## Readout-noise bias in the array extraction of the mean threshold step

The ageing of a small transistor is modelled here as a sum of discrete threshold steps, one for each defect that the stress has charged. The mean step $h$ can then be extracted from the mean and the variance of the threshold shift over an array of devices. Each shift is the difference of two readings, and each reading contains noise. We derive the bias that this noise causes in the extracted step, obtain the noise variance from a model of random telegraph noise, and compare the bias with the sampling error of a finite array.

### Premises and conventions

Threshold voltages are counted positive in the direction in which a charged defect moves them, so every step is positive. The symbols $\langle\cdot\rangle$, $\operatorname{Var}$ and $\operatorname{Cov}$ denote the mean, variance and covariance over the ensemble of devices and readings. A hat marks an estimate formed from a finite array.

**Premise 1 (array).** The devices are statistically independent, obey the same statistical laws and receive the same stress. Each has a noise-free fresh threshold $U$, which may differ from device to device.

**Premise 2 (number of defects).** The stress leaves $K$ newly charged defects in a device, where $K$ follows a Poisson distribution of mean $N>0$. Hence $\langle K\rangle=\operatorname{Var}K=N$.

**Premise 3 (steps).** Defect $k$ contributes a step $s_k$. The steps are independent of one another and of $K$, and each has the exponential density $h^{-1}e^{-s/h}$ for $s\ge 0$. The mean step $h$ does not depend on the amount of stress. The steps add, so the true shift is

$$S=\sum_{k=1}^{K}s_k , \tag{1}$$

with $S=0$ when $K=0$.

**Premise 4 (readings).** Each device is read before and after the stress, with the results

$$X_0=U+n_0,\qquad X_1=U+S+n_1 . \tag{2}$$

The shift $S$ stays constant while the stressed device is read. The noise terms $n_0$ and $n_1$ have zero mean, and the pair $(n_0,n_1)$ is independent of $S$.

**Premise 5 (noise).** The terms $n_0$ and $n_1$ are independent of each other and have the same variance $v$.

### Statistics of the true shift

The substitution $y=s/h$ turns each moment of the step distribution into a gamma integral:

$$\langle s^j\rangle=\int_0^\infty s^j\,e^{-s/h}\,\frac{ds}{h}=h^j\int_0^\infty y^je^{-y}\,dy=j!\,h^j . \tag{3}$$

A step therefore has the mean $h$ and the variance $2h^2-h^2=h^2$.

Consider first the devices that have a given number $K$ of charged defects. Their shift is a sum of $K$ independent steps, for which means and variances add, so $\langle S\,|\,K\rangle=Kh$ and $\operatorname{Var}(S\,|\,K)=Kh^2$. Averaging the conditional mean over $K$ gives the mean shift

$$m\equiv\langle S\rangle=Nh . \tag{4}$$

By the law of total variance, the variance of $S$ is the mean of the conditional variance plus the variance of the conditional mean:

$$\operatorname{Var}S=\langle Kh^2\rangle+\operatorname{Var}(Kh)=Nh^2+Nh^2=2hm . \tag{5}$$

The spread of the step sizes and the spread of the number of defects thus contribute equally. Solving (4) and (5) for the two parameters gives the extraction rule for noise-free data,

$$h=\frac{\operatorname{Var}S}{2m},\qquad N=\frac{m}{h} . \tag{6}$$

The sampling error will require higher cumulants as well. For a random variable $Y$, the cumulant generating function is $C_Y(\theta)=\ln\langle e^{\theta Y}\rangle$, and the cumulant $\kappa_j(Y)$ is its $j$th derivative at $\theta=0$. The first cumulant is the mean, the second and third are the central moments of those orders, and the fourth central moment is $\kappa_4+3\kappa_2^2$. Cumulants of independent variables add, because the mean of a product of independent factors is the product of their means.

Let $g(\theta)=\langle e^{\theta s}\rangle$ belong to a single term of a sum with a Poisson number of independent, identically distributed terms. At fixed $K$ the mean of $e^{\theta S}$ is $g^K$, and the average over $K$ gives

$$\langle e^{\theta S}\rangle=\sum_{K=0}^\infty e^{-N}\frac{N^K}{K!}\,g^K=e^{N(g-1)},\qquad C_S=N(g-1). \tag{7}$$

For exponential steps, integration gives $g=1/(1-\theta h)$ when $\theta<1/h$. Inserting this in (7) and expanding the geometric series for $|\theta|<1/h$, we find

$$C_S(\theta)=\frac{m\theta}{1-\theta h}=m\sum_{j=1}^\infty h^{j-1}\theta^j,\qquad \kappa_j(S)=j!\,m\,h^{j-1}. \tag{8}$$

The cases $j=1$ and $j=2$ reproduce (4) and (5).

### The observed shift and the apparent step

The observed shift of a device is the difference of its two readings. By (2),

$$D=X_1-X_0=S+Z,\qquad Z\equiv n_1-n_0 . \tag{9}$$

The fresh threshold $U$ has cancelled, so its spread over the array does not enter the statistics of $D$. Both noise terms have zero mean, which gives $\langle Z\rangle=0$ and $\langle D\rangle=m$. The noise leaves the mean shift unchanged.

To find the variance, square $D-m=(S-m)+Z$ and average:

$$\operatorname{Var}D=\operatorname{Var}S+2\langle(S-m)Z\rangle+\langle Z^2\rangle=\operatorname{Var}S+\operatorname{Var}Z . \tag{10}$$

The cross term vanishes because $Z$ is independent of $S$ by Premise 4, so that its mean factorises into $\langle S-m\rangle\langle Z\rangle=0$. The remaining noise term is

$$\operatorname{Var}Z=\langle n_1^2\rangle+\langle n_0^2\rangle-2\langle n_0n_1\rangle .$$

By Premise 5 the first two terms each equal $v$, and the last factorises into $-2\langle n_0\rangle\langle n_1\rangle=0$. The two noise variances therefore add, although the readings are subtracted. With (5), the observed variance is

$$\boxed{\operatorname{Var}D=2hm+2v .} \tag{11}$$

Applying the noise-free rule (6) to the observed shifts defines the apparent mean step $h_{\rm app}$. Division of (11) by $2m$ gives

$$\boxed{h_{\rm app}\equiv\frac{\operatorname{Var}D}{2m}=h+\frac{v}{m} .} \tag{12}$$

Under Premises 1 to 5, the apparent step exceeds the true step by $v/m$. The factor 2 from the two readings has cancelled the factor 2 that the exponential step distribution puts into the extraction rule.

Premise 5 entered at one point, the evaluation of $\operatorname{Var}Z$. If it is dropped, and the readings have the variances $v_0$ and $v_1$ and any covariance, (10) still holds and gives

$$\operatorname{Var}D=2hm+2w,\qquad h_{\rm app}=h+\frac{w}{m},\qquad w\equiv\frac{\operatorname{Var}Z}{2}=\frac{v_0+v_1}{2}-\operatorname{Cov}(n_0,n_1). \tag{13}$$

Since $w$ is half of a variance, the bias cannot be negative. Equation (13) also shows that uncorrelated noise terms of equal variance suffice for $w=v$, and hence for (11) and (12). A noise term common to both readings, $n_0=n_1$, gives $w=0$.

### Consequences for defect counting and projection

Let $b$ be the relative bias of the step. The apparent number of defects follows from the second relation in (6), with $h_{\rm app}$ in place of $h$:

$$b\equiv\frac{h_{\rm app}-h}{h}=\frac{v}{hm}=\frac{2v}{\operatorname{Var}S},\qquad N_{\rm app}=\frac{m}{h_{\rm app}}=\frac{N}{1+b} . \tag{14}$$

The relative bias is the ratio of the noise variance of the difference to the variance of the true shift. For $v>0$ the uncorrected extraction returns too few defects with too large a step, while their product $N_{\rm app}h_{\rm app}=m$ remains correct. At the mean shift $m_*=v/h$ the two contributions to (11) are equal, so that the apparent step is twice the true one and the apparent number is half the true one.

At fixed $v$, equation (12) gives $dh_{\rm app}/dm=-v/m^2$. The apparent step therefore falls as the stress proceeds, although the true step is constant by Premise 3. It approaches $h$ as $m\to\infty$ and diverges as $m\to0$.

Suppose that the step is extracted at a mean shift $m$ and used in (5) to project the variance of the true shift to a later time, when the mean shift is $m_{\rm P}$. The projected variance is

$$2h_{\rm app}m_{\rm P}=2hm_{\rm P}+2v\,\frac{m_{\rm P}}{m}=(1+b)\,2hm_{\rm P}. \tag{15}$$

The noise variance $2v$ is carried into the projection multiplied by the extrapolation ratio $m_{\rm P}/m$. The projected standard deviation is too large by the factor $\sqrt{1+b}$, with $b$ evaluated at the mean shift of the extraction.

### Random telegraph noise as the readout noise

We now replace Premise 5 by a microscopic model. Each device contains $J$ telegraph traps, where $J$ follows a Poisson distribution of mean $N_{\rm T}$. Their amplitudes $a_j$ are independent and exponentially distributed with mean $a$. Each trap has an occupation $x_j(t)$, equal to 0 or 1, which switches as a stationary Markov process with the capture rate $1/\tau_{\rm c}$ and the emission rate $1/\tau_{\rm e}$. The number of traps, the amplitudes and the switching histories are mutually independent, and all are independent of $S$. The stress changes neither these traps nor their rates. The readings are instantaneous and are taken at the times $0$ and $t$.

The probability $P(t)$ that a trap is occupied gains by capture and loses by emission:

$$\frac{dP}{dt}=\frac{1-P}{\tau_{\rm c}}-\frac{P}{\tau_{\rm e}} .$$

This linear equation has the solution

$$P(t)=p+[P(0)-p]\,e^{-t/\tau},\qquad p=\frac{\tau_{\rm e}}{\tau_{\rm c}+\tau_{\rm e}},\qquad \frac1\tau=\frac1{\tau_{\rm c}}+\frac1{\tau_{\rm e}} , \tag{16}$$

where $p$ is the stationary occupation and $\tau$ the correlation time. The product $x(0)x(t)$ equals 1 if the trap is occupied at both times and is zero otherwise. Its mean is $p$ multiplied by the solution (16) with $P(0)=1$, so

$$\operatorname{Cov}[x(0),x(t)]=p\left[p+(1-p)e^{-t/\tau}\right]-p^2=p(1-p)\,e^{-t/\tau}. \tag{17}$$

The traps add $\sum_j a_jx_j(t)$ to the threshold. The time average $p\sum_j a_j$ is a constant of the device and is included in $U$. What remains is the noise

$$n(t)=\sum_{j=1}^{J}a_j\,[x_j(t)-p], \tag{18}$$

with $n_0=n(0)$ and $n_1=n(t)$. It has zero mean in every device and is independent of $S$, as Premise 4 requires.

For a given set of traps, the cross terms between different traps average to zero because the traps switch independently. By (17), the mean of $n_0n_1$ in that device is then $p(1-p)e^{-t/\tau}\sum_ja_j^2$. Over the ensemble, the mean of $\sum_ja_j^2$ is the mean number of traps times the mean square amplitude, which is $2N_{\rm T}a^2$ by (3) with $a$ in place of $h$. Setting $t=0$ gives the variance of one reading, and general $t$ gives the covariance:

$$v=2N_{\rm T}a^2p(1-p),\qquad \operatorname{Cov}(n_0,n_1)=v\,e^{-t/\tau}. \tag{19}$$

Insertion in (13) yields

$$w=v\left(1-e^{-t/\tau}\right),\qquad h_{\rm app}=h+\frac{v}{m}\left(1-e^{-t/\tau}\right). \tag{20}$$

As $t/\tau\to0$, the traps keep their states between the readings and cancel from the difference. As $t/\tau\to\infty$, the readings become uncorrelated and (11) and (12) are recovered. At finite $t$ the bias falls short of $v/m$ by the fraction $e^{-t/\tau}$.

The higher cumulants of the noise difference follow from $Z=\sum_ja_j[x_j(t)-x_j(0)]$. By (16), a trap is empty at time $0$ and occupied at time $t$ with the probability

$$u=(1-p)\,p\left(1-e^{-t/\tau}\right).$$

The opposite change has the probability $p\,(1-p)(1-e^{-t/\tau})$, which is the same. A trap therefore contributes $+a_j$ or $-a_j$ with the probability $u$ each, and zero otherwise. For $|\theta|<1/a$, the function $g$ of one such term is

$$g=1-2u+\frac{u}{1-\theta a}+\frac{u}{1+\theta a}=1+\frac{2u\,\theta^2a^2}{1-\theta^2a^2}.$$

The variable $Z$ is a Poisson sum of these terms, so (7) applies with $N_{\rm T}$ in place of $N$. Using $w=2N_{\rm T}ua^2$, from (19) and (20), we obtain

$$C_Z(\theta)=\frac{w\,\theta^2}{1-\theta^2a^2},\qquad \kappa_2(Z)=2w,\quad \kappa_3(Z)=0,\quad \kappa_4(Z)=24\,wa^2 . \tag{21}$$

For uncorrelated readings, (4), (14) and (19) express the relative bias through the two defect populations:

$$b=2p(1-p)\,\frac{N_{\rm T}}{N}\left(\frac{a}{h}\right)^2 . \tag{22}$$

If both mean numbers are proportional to the gate area and both mean amplitudes are inversely proportional to it, then at fixed $p$ the area cancels from (22). Under this scaling, a larger test transistor has the same relative bias as a small one.

### Removing the bias

**Control array.** Let an unstressed array with the same noise statistics be read twice with the same separation $t$. Its differences sample $Z$ and have the variance $2w$. Subtracting this from the variance in (13) gives

$$h=\frac{\operatorname{Var}D-\operatorname{Var}Z}{2m}. \tag{23}$$

**Two stress levels.** If $w$ is the same at two different mean shifts $m_1$ and $m_2$, the observed variances $V_1$ and $V_2$ lie on the straight line $V=2hm+2w$. Its slope and intercept give

$$h=\frac{V_2-V_1}{2(m_2-m_1)},\qquad w=\frac{m_2V_1-m_1V_2}{2(m_2-m_1)} . \tag{24}$$

**Third cumulant.** For the telegraph model, (21) gives $\kappa_3(Z)=0$. Since cumulants of independent variables add, (8) gives $\kappa_3(D)=6mh^2$ at any noise level, and therefore

$$h=\sqrt{\frac{\kappa_3(D)}{6m}} . \tag{25}$$

**Repeated readings.** Let each of the two readings be replaced by the average of $r$ readings, with all the noise terms mutually uncorrelated. Each average has the noise variance $rv/r^2=v/r$, and the bias in (12) becomes $v/(rm)$. The relative bias is below a chosen tolerance $\eta$ when

$$r>\frac{v}{\eta\,hm}. \tag{26}$$

### Bias and sampling error in a finite array

An array of $M$ devices supplies a sample mean $\hat m$ and a sample variance $\hat V$ of the observed shifts. By the law of large numbers these converge to $m$ and $\operatorname{Var}D$. The estimate $\hat h_{\rm app}=\hat V/(2\hat m)$ consequently converges to $h_{\rm app}$, and enlarging the array does not remove the bias.

To find the scatter of this estimate for the telegraph model, add the cumulants (8) and (21):

$$\kappa_2=2(hm+w)=2mh_{\rm app},\qquad \kappa_3=6mh^2,\qquad \kappa_4=24mh^3+24wa^2 . \tag{27}$$

From here on, cumulants without an argument refer to $D$. Write $y_i=D_i-m$ for device $i$. The error $\delta m=\hat m-m$ is the array average of $y_i$, and is of order $M^{-1/2}$. The sample variance is $M/(M-1)$ times the difference between the array average of $y_i^2$ and $(\delta m)^2$. Up to terms of order $1/M$, its error $\delta V$ is therefore the array average of $y_i^2-\kappa_2$.

For one device, $\operatorname{Var}y=\kappa_2$, $\operatorname{Cov}(y,y^2)=\kappa_3$ and $\operatorname{Var}(y^2)=\langle y^4\rangle-\kappa_2^2$. Expanding $\langle e^{\theta y}\rangle=\exp(\kappa_2\theta^2/2+\kappa_3\theta^3/6+\kappa_4\theta^4/24+\dots)$ to fourth order gives $\langle y^4\rangle=\kappa_4+3\kappa_2^2$. Averaging over $M$ independent devices divides each variance and covariance by $M$, so to leading order

$$\operatorname{Var}\hat m=\frac{\kappa_2}{M},\qquad \operatorname{Cov}(\hat m,\hat V)=\frac{\kappa_3}{M},\qquad \operatorname{Var}\hat V=\frac{\kappa_4+2\kappa_2^2}{M}. \tag{28}$$

Because $m>0$ and the fourth moment is finite, the central limit theorem and the delta method apply. For large $M$ the estimate is normally distributed, with the variance of its linearised error

$$\delta h_{\rm app}=\frac{\delta V}{2m}-\frac{h_{\rm app}}{m}\,\delta m .$$

Squaring and averaging with (28) gives the standard error $\Delta_{\rm app}$ through

$$M\Delta_{\rm app}^2=\frac{\kappa_4+2\kappa_2^2}{4m^2}-\frac{h_{\rm app}\kappa_3}{m^2}+\frac{h_{\rm app}^2\kappa_2}{m^2}.$$

By (27), the first term is $6h^3/m+6wa^2/m^2+2h_{\rm app}^2$, the second is $-6h^3/m-6wh^2/m^2$, and the third is $2h_{\rm app}^3/m$. Their sum is

$$M\Delta_{\rm app}^2=2h_{\rm app}^2+\frac{2h_{\rm app}^3}{m}+\frac{6w(a^2-h^2)}{m^2}. \tag{29}$$

The standard error falls as $M^{-1/2}$ while the bias stays fixed, so the bias measured in standard errors grows as $\sqrt M$.

Now apply the correction (23) with an independent control array, also of $M$ devices, whose sample variance is $\hat V_Z$. The corrected estimate $(\hat V-\hat V_Z)/(2\hat m)$ converges to $h$, and its linearised error is $(\delta V-\delta V_Z)/(2m)-h\,\delta m/m$. Equations (21) and (28), applied to $Z$, give $M\operatorname{Var}\hat V_Z=24wa^2+8w^2$. The standard error $\Delta_{\rm c}$ of the corrected estimate therefore obeys

$$M\Delta_{\rm c}^2=\frac{\kappa_4+2\kappa_2^2+24wa^2+8w^2}{4m^2}-\frac{h\kappa_3}{m^2}+\frac{h^2\kappa_2}{m^2}.$$

When (27) is inserted, the terms $6h^3/m$ from $\kappa_4$ and $\kappa_3$ cancel, leaving

$$M\Delta_{\rm c}^2=\frac{2(hm+w)^2+2h^2(hm+w)+2w^2+12wa^2}{m^2}. \tag{30}$$

### Numerical illustration: an array of SRAM-size transistors

Take a model transistor with an assumed gate width $W$ of 60 nm and an assumed gate length $L$ of 30 nm. Its gate dielectric has an assumed thickness $t_{\rm ox}$ of 1.2 nm and an assumed relative permittivity $\varepsilon_{\rm r}$ of 4. We assume further that the mean step equals the elementary charge $q$ divided by the parallel-plate gate capacitance,

$$h=\frac{q\,t_{\rm ox}}{\varepsilon_0\varepsilon_{\rm r}WL},$$

where $\varepsilon_0$ is the vacuum permittivity. This gives a mean step of 3.02 mV. For the telegraph noise we assume a mean of 3 traps per device, a mean amplitude of 2.5 mV, a capture time of 30 ms and an emission time of 20 ms. All results below belong to this model.

Equation (16) gives the occupation $p$ = 0.40 and the correlation time $\tau$ = 12 ms. By (19), one reading has the noise variance $v$ = 9 mV², or a standard deviation of 3 mV. Let the fresh and stressed readings be at least 1 s apart. The factor $e^{-t/\tau}$ in (20) is then at most 6.4 × 10⁻³⁷, so $w=v$ to the figures shown.

The table follows from (4), (5), (11), (12) and (14) at four stress levels, each specified by its mean shift.

| $m$ (mV) | $\operatorname{Var}S$ (mV²) | $\operatorname{Var}D$ (mV²) | $h_{\rm app}$ (mV) | $b$ (%) | $N$ | $N_{\rm app}$ |
|---|---|---|---|---|---|---|
| 2 | 12.1 | 30.1 | 7.52 | 149 | 0.663 | 0.266 |
| 5 | 30.2 | 48.2 | 4.82 | 59.7 | 1.66 | 1.04 |
| 15 | 90.5 | 108 | 3.62 | 19.9 | 4.97 | 4.15 |
| 40 | 241 | 259 | 3.24 | 7.46 | 13.3 | 12.3 |

The two variances differ by $2v$ = 18 mV² in every row. The crossover lies at $m_*$ = 2.98 mV. The first row falls below it, and its apparent step is more than twice the true step.

The mean shift $m$ is varied continuously in the figure, which shows the apparent step (12) and its bias $v/m$ on logarithmic axes at fixed $h$ = 3.02 mV and $v$ = 9 mV². Well below $m_*$ the apparent step follows $v/m$ and mainly reflects the readout noise. The bias equals the true step at $m_*$, and at larger shifts the apparent step approaches $h$ from above.

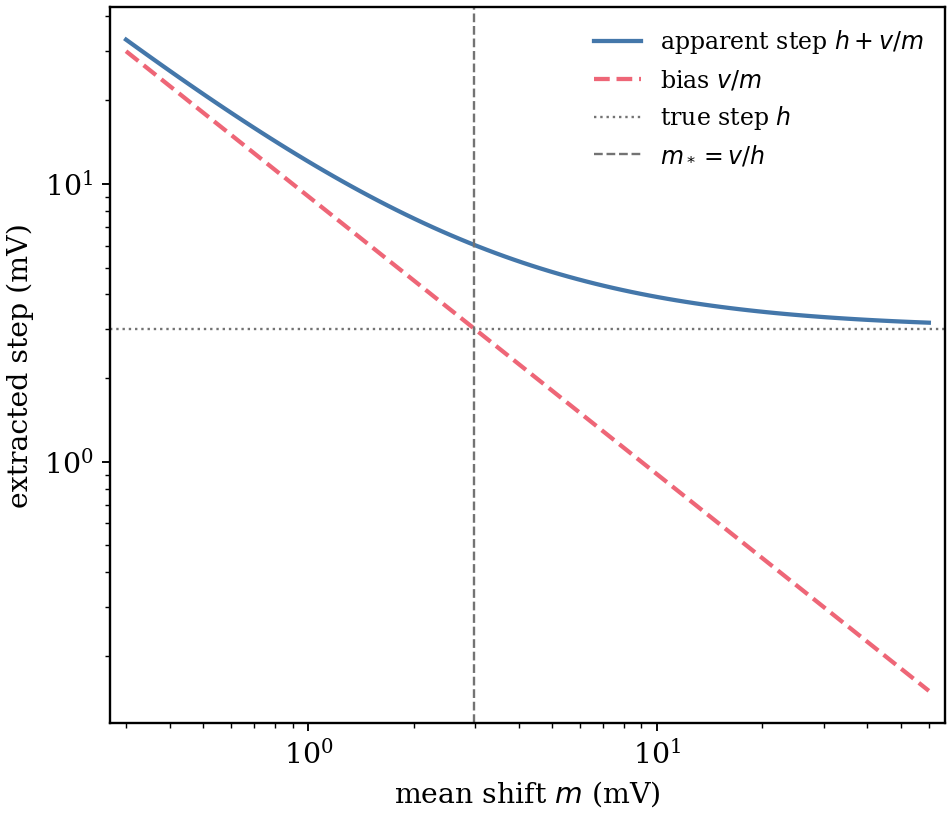

Suppose that the extraction is made at the mean shift of 5 mV with an array of 4096 devices. The apparent step is 4.82 mV, and (29) gives it a standard error of 0.144 mV. The bias of 1.80 mV amounts to 12.5 standard errors. Projected by (15) to a mean shift of 40 mV, the uncorrected step predicts a standard deviation of 19.6 mV for the true shift, whereas the model's value is 15.5 mV.

By (26), bringing the relative bias at this stress level below 5 % through averaging takes 12 uncorrelated readings before the stress and as many after it. Alternatively, a control array of the same size supplies the noise variance, and the subtraction (23) returns the true step of 3.02 mV with a standard error, from (30), of 0.154 mV. The subtraction thus removes a bias of 1.80 mV at the cost of raising the standard error by 0.010 mV.